# Velocity overshoot ratio after a field step

## 1. Premises and conventions

**System.** A uniform n-type semiconductor layer with a fixed electron density and a lattice at fixed temperature. For $t<0$ the field is zero and the electrons are in equilibrium with the lattice. At $t=0$ a uniform field is switched on and then held constant.

**Symbols.**

- $q>0$: elementary charge. $F>0$: magnitude of the field.
- $v$: mean electron velocity, counted positive along the electric force, hence opposite to the field.
- $u$: mean energy per electron minus its equilibrium value. It includes the energy of the drift motion.
- $m$: effective mass, constant (parabolic band), so that the mean momentum is $mv$.

**P1, momentum.** Scattering removes mean momentum at the rate $mv/\tau(u)$.

**P2, energy.** Scattering removes excess energy at the rate $u/t_e$, with constant $t_e$.

**P3, mobility.** The mobility falls with excess energy as
$$\mu(u)=\frac{\mu_0}{1+u/u_0},\qquad u_0>0 .$$

**P4, separation of times.** Momentum relaxes much faster than the energy changes. Section 3 turns this into two conditions, $\tau_0/t_e\ll1$ and $\eta\ll1$.

**Claim.** Under P1–P4 the velocity first reaches a plateau $\mu_0F$, then falls to a steady value $v_{ss}$, with
$$\boxed{\;\frac{v_{\rm initial}}{v_{ss}}=\frac{1+\sqrt{1+4(F/F_c)^2}}{2},\qquad F_c^2=\frac{u_0}{q\mu_0t_e}\;}$$

## 2. Balance equations

**Momentum.** The force $qF$ adds momentum and scattering removes it:
$$m\frac{dv}{dt}=qF-\frac{mv}{\tau(u)} .$$
At fixed $u$ the right side vanishes for $v=q\tau(u)F/m$. This defines the mobility, $\mu(u)=q\tau(u)/m$. With P3,
$$\tau(u)=\frac{\tau_0}{1+u/u_0},\qquad \tau_0=\frac{m\mu_0}{q}.$$

**Energy.** The force does work on each electron at the rate force times velocity. The average over the electrons is $qFv$, so
$$\frac{du}{dt}=qFv-\frac{u}{t_e}.$$

**Initial values.** $v(0)=0$ and $u(0)=0$. Both stay continuous through the step, because the force and the scattering rates are finite.

**Scaling.** Set
$$x=\frac{u}{u_0},\quad y=\frac{v}{\mu_0F},\quad s=\frac{t}{t_e},\quad \varepsilon=\frac{\tau_0}{t_e},\quad f=\frac{F}{F_c}.$$

Divide the momentum equation by $qF$. On the left, $m\mu_0/(q t_e)=\varepsilon$. On the right, $mv/(qF\tau)=(1+x)y$. Hence
$$\varepsilon\frac{dy}{ds}=1-(1+x)y. \tag{1}$$

Multiply the energy equation by $t_e/u_0$. The heating term becomes $(q\mu_0t_eF^2/u_0)\,y=f^2y$. Hence
$$\frac{dx}{ds}=f^2y-x. \tag{2}$$

The start is $x(0)=y(0)=0$.

**Bounds on the motion.** Take the rectangle $0\le x\le f^2$, $0\le y\le1$ and check its four sides:

- $y=0$: $dy/ds=1/\varepsilon>0$.
- $y=1$: $dy/ds=-x/\varepsilon\le0$.
- $x=0$: $dx/ds=f^2y\ge0$.
- $x=f^2$: $dx/ds=f^2(y-1)\le0$.

No side lets the motion out. The start is a corner of the rectangle, so $0\le x\le f^2$ and $0\le y\le1$ at all later times. In particular $v\le\mu_0F$ throughout.

## 3. The initial plateau

**Fast time.** Let $\sigma=s/\varepsilon=t/\tau_0$ and
$$\eta=\varepsilon f^2 .$$
Equations (1) and (2) become
$$\frac{dy}{d\sigma}=1-(1+x)y,\qquad \frac{dx}{d\sigma}=\eta y-\varepsilon x.$$

**Limit of slow heating.** Keep $f$ fixed and let $\varepsilon\to0$. Then $\eta\to0$ as well, $x$ stays at zero on the fast time scale, and
$$y=1-e^{-\sigma}.$$
The velocity rises to $\mu_0F$ within a few $\tau_0$, while the electrons still have their equilibrium mobility.

**Bound at finite $\eta$.** The shortfall from this curve is
$$z=1-e^{-\sigma}-y,\qquad z(0)=0.$$
Differentiate and insert the equation for $y$:
$$\frac{dz}{d\sigma}=e^{-\sigma}-1+y+xy=-z+xy .$$
Since $y\le1$ and $x\ge0$, the energy equation gives $dx/d\sigma\le\eta$, so $x\le\eta\sigma$. Then $0\le xy\le\eta\sigma$. Multiply by the integrating factor $e^{\sigma}$ and integrate from 0:
$$0\le z\le\eta\int_0^\sigma e^{-(\sigma-p)}\,p\,dp=\eta\,(\sigma-1+e^{-\sigma}).$$
Therefore
$$0\le 1-y\le e^{-\sigma}+\eta\,(\sigma-1+e^{-\sigma}). \tag{3}$$

The first term is small for $t\gg\tau_0$. The second is small for $\eta\sigma\ll1$, that is for $t\ll t_h$, where
$$t_h=\frac{\tau_0}{\eta}=\frac{t_e}{f^2}=\frac{u_0}{q\mu_0F^2}.$$
This is the time in which the power $q\mu_0F^2$ supplies the energy $u_0$. The plateau $v\simeq\mu_0F$ occupies the window $\tau_0\ll t\ll t_h$.

**Best point of the bound.** Set the derivative of the right side of (3) to zero:
$$-(1+\eta)e^{-\sigma}+\eta=0\quad\Rightarrow\quad \sigma_1=\ln\!\left(1+\frac1\eta\right).$$
The second derivative $(1+\eta)e^{-\sigma}$ is positive, so this is the minimum. Insert $(1+\eta)e^{-\sigma_1}=\eta$:
$$\delta=\eta+\eta(\sigma_1-1)=\eta\ln\!\left(1+\frac1\eta\right).$$
Together with $y\le1$, the peak velocity obeys
$$(1-\delta)\,\mu_0F\le v_{\rm peak}\le\mu_0F. \tag{4}$$
As $\eta\to0$, $\delta\to0$ and the peak tends to $\mu_0F$.

**Meaning of $\eta$.** Insert the definitions:
$$\eta=\frac{m\mu_0}{q t_e}\cdot\frac{q\mu_0t_eF^2}{u_0}=\frac{m(\mu_0F)^2}{u_0}.$$
So $\eta$ is twice the drift energy on the plateau, divided by $u_0$. The time $t_e$ has cancelled. For large $f$ the requirement $\eta\ll1$ is stronger than $\tau_0\ll t_e$, since $\eta=f^2\tau_0/t_e$. P4 is the statement that both $\tau_0/t_e$ and $\eta$ are small.

## 4. The steady state

**Fixed point.** Set both derivatives in (1) and (2) to zero:
$$y=\frac1{1+x},\qquad x=f^2y .$$
Eliminate $y$:
$$x(1+x)=f^2. \tag{5}$$
The roots are $x=\tfrac12\left(-1\pm\sqrt{1+4f^2}\right)$. The lower sign gives $x<0$, outside the rectangle. The upper sign remains:
$$x_{ss}=\frac{\sqrt{1+4f^2}-1}{2}.$$
Define
$$r=1+x_{ss}=\frac{1+\sqrt{1+4f^2}}{2}.$$
Then
$$u_{ss}=(r-1)u_0,\qquad v_{ss}=\frac{\mu_0F}{r},\qquad r(r-1)=f^2 .$$

**Local stability.** Linearise (1) and (2) at the fixed point, in the order $(y,x)$:
$$J=\begin{pmatrix}-r/\varepsilon & -1/(r\varepsilon)\\ f^2&-1\end{pmatrix}.$$
The trace is negative. The determinant is
$$\det J=\frac{r}{\varepsilon}+\frac{f^2}{r\varepsilon}=\frac{2r-1}{\varepsilon}>0 .$$
Both eigenvalues have negative real parts, so the fixed point attracts nearby motion.

**Approach from the actual start.**

- The divergence of the flow is $-(1+x)/\varepsilon-1$. It is negative everywhere in the rectangle.
- By the Bendixson criterion, a planar flow whose divergence keeps one sign in a simply connected region has no closed orbit there.
- By the Poincaré–Bendixson theorem, motion confined to a compact planar region with one fixed point and no closed orbit has that fixed point in its limit set.
- The fixed point is locally attracting, so the motion converges to it.

The velocity after the step therefore tends to $v_{ss}=\mu_0F/r$.

## 5. The overshoot ratio

Divide the plateau by the steady velocity:
$$\frac{v_{\rm initial}}{v_{ss}}=\frac{\mu_0F}{\mu_0F/r}=r=\frac{1+\sqrt{1+4(F/F_c)^2}}{2}.$$
This is the claim of Section 1. For finite $\eta$, (4) gives
$$(1-\delta)\,r\le\frac{v_{\rm peak}}{v_{ss}}\le r. \tag{6}$$
The velocity exceeds its final value during the transient whenever $(1-\delta)r>1$.

**Low field, $f\ll1$.** Expand the square root: $r=1+f^2+O(f^4)$. The overshoot starts quadratically in the field.

**At $F=F_c$.** $r=(1+\sqrt5)/2$.

**High field, $f\gg1$.** $r=f+\tfrac12+O(1/f)$. The ratio grows linearly, provided $\eta\ll1$ still holds.

**Steady velocity.** From $f^2=r(r-1)$,
$$v_{ss}=\mu_0F_c\,\frac fr=\mu_0F_c\sqrt{1-\frac1r}.$$
It rises with field, because $r$ does, and tends to $\mu_0F_c$. The overshoot in this model thus needs no falling branch of the steady velocity–field curve. It comes from the delay between the rise of velocity and the rise of energy.

## 6. Decay of the overshoot

**Velocity follows energy.** Let $g=1/(1+x)$ and $e=y-g$. Equation (1) gives
$$\frac{de}{ds}=-\frac{1+x}{\varepsilon}\,e-\frac{dg}{ds}.$$
In the rectangle $|dx/ds|=|f^2y-x|\le f^2$, so $|dg/ds|\le f^2$. The decay rate of $e$ is at least $1/\varepsilon$, and $e(0)=-1$. Hence
$$|e|\le e^{-s/\varepsilon}+\varepsilon f^2=e^{-t/\tau_0}+\eta .$$
After a few $\tau_0$ the velocity equals $\mu(u)F$ to within $\eta\,\mu_0F$, plus an exponentially decaying part.

**Slow law.** Replace $y$ by $1/(1+x)$ in (2) and call the solution $X$:
$$\frac{dX}{ds}=\frac{f^2}{1+X}-X,\qquad X(0)=0. \tag{7}$$
The right side has slope $-f^2/(1+X)^2-1\le-1$. The difference $D=x-X$ therefore decays at a rate of at least 1 and is driven by $f^2e$:
$$|D|\le f^2\int_0^s e^{-(s-p)}\left(e^{-p/\varepsilon}+\eta\right)dp\le f^2\varepsilon+f^2\eta=\eta\,(1+f^2).$$
At fixed $f$ this vanishes with $\eta$, so (7) is the limit of the full equations.

**Time as a function of energy.** By (5), $f^2-X-X^2=(r-1-X)(r+X)$. Separate the variables in (7) and use partial fractions:
$$ds=\frac{(1+X)\,dX}{(r-1-X)(r+X)}=\frac{1}{2r-1}\left[\frac{r}{r-1-X}-\frac{r-1}{r+X}\right]dX .$$
Integrate from 0:
$$\frac{t}{t_e}=-\frac{1}{2r-1}\left[r\ln\!\left(1-\frac{X}{r-1}\right)+(r-1)\ln\!\left(1+\frac Xr\right)\right]. \tag{8}$$
Since $X<r-1$, the right side of (7) is positive and $X$ rises monotonically. The velocity $\mu_0F/(1+X)$ falls monotonically from the plateau to $v_{ss}$.

**Half-decay time.** The excess $v-v_{ss}$ has fallen to half its plateau value when
$$\frac1{1+X}=\frac12\left(1+\frac1r\right)\quad\Rightarrow\quad X_{1/2}=\frac{r-1}{r+1}.$$
Inserted in (8), this gives $t_{1/2}$.

**Extra distance.** Under the slow law an electron ensemble travels farther than at constant $v_{ss}$ by
$$\Delta=\int_0^\infty(v-v_{ss})\,dt=\mu_0Ft_e\int_0^{r-1}\left(\frac1{1+X}-\frac1r\right)\frac{(1+X)\,dX}{(r-1-X)(r+X)} .$$
The bracket equals $(r-1-X)/[r(1+X)]$. Its factors cancel against the fraction:
$$\Delta=\frac{\mu_0Ft_e}{r}\int_0^{r-1}\frac{dX}{r+X}=v_{ss}\,t_e\ln\!\left(2-\frac1r\right). \tag{9}$$
The logarithm is less than $\ln2$, so $\Delta<v_{ss}t_e\ln2$ at any field.

## 7. Numerical illustration: InN layer stepped to 30 kV/cm

The n-type InN layer is represented by a model with the following assumed parameters. The results belong to this model and are not measured properties of InN.

| Quantity | Value | Status |
|---|---|---|
| Field after the step, $F$ | 30 kV/cm | given |
| Equilibrium mobility, $\mu_0$ | 500 cm²/(V s) | assumed |
| Energy relaxation time, $t_e$ | 1 ps | assumed |
| Energy scale of the mobility, $u_0$ | 0.25 eV | assumed |
| Effective mass, $m/m_e$ | 0.07 | assumed |

**Step 1, characteristic field.** $F_c=\sqrt{u_0/(q\mu_0t_e)}$ gives 22.4 kV/cm. Then $f^2=(F/F_c)^2$ is 1.80.

**Step 2, separation of times.** $\tau_0=m\mu_0/q$ is 19.9 fs and $t_h=t_e/f^2$ is 556 fs. Their ratio is $\eta$ = 0.0358. The bound (4) gives $\delta$ = 0.121.

**Step 3, ratio.** $r=\tfrac12(1+\sqrt{1+4f^2})$ gives

$v_{\rm initial}/v_{ss}$ = **1.93**.

**Step 4, velocities and energy.**

| Quantity | Formula | Value |
|---|---|---|
| Plateau velocity | $\mu_0F$ | 1.50 × 10⁷ cm/s |
| Steady velocity | $\mu_0F/r$ | 7.76 × 10⁶ cm/s |
| Steady excess energy | $(r-1)u_0$ | 0.233 eV |
| Half-decay time, slow law | (8) at $X_{1/2}$ | 0.232 ps |
| Extra distance, slow law | (9) | 30.6 nm |

**Step 5, energy check.** In the steady state the field supplies $qFv_{ss}$ = 0.233 eV/ps per electron. The loss $u_{ss}/t_e$ is 0.233 eV/ps. The two agree.

**Step 6, finite momentum relaxation.** By (6) the peak of the full equations (1) and (2) lies between 1.70 and 1.93 times the steady velocity. The lower limit exceeds 1, so the model layer overshoots even with its finite $\tau_0$.

The two limits on $v_{\rm peak}/v_{ss}$ nearly coincide at low field and move apart as the field grows, while both rise. They are plotted from (6) against the field after the step, with $\mu_0$ = 500 cm²/(V s), $t_e$ = 1 ps, $u_0$ = 0.25 eV and $m/m_e$ = 0.07 held fixed; the vertical line marks $F_c$.

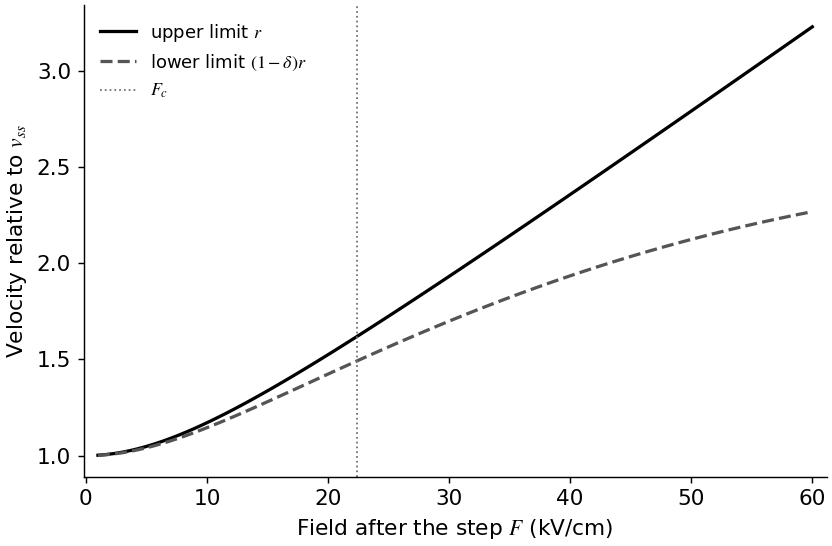

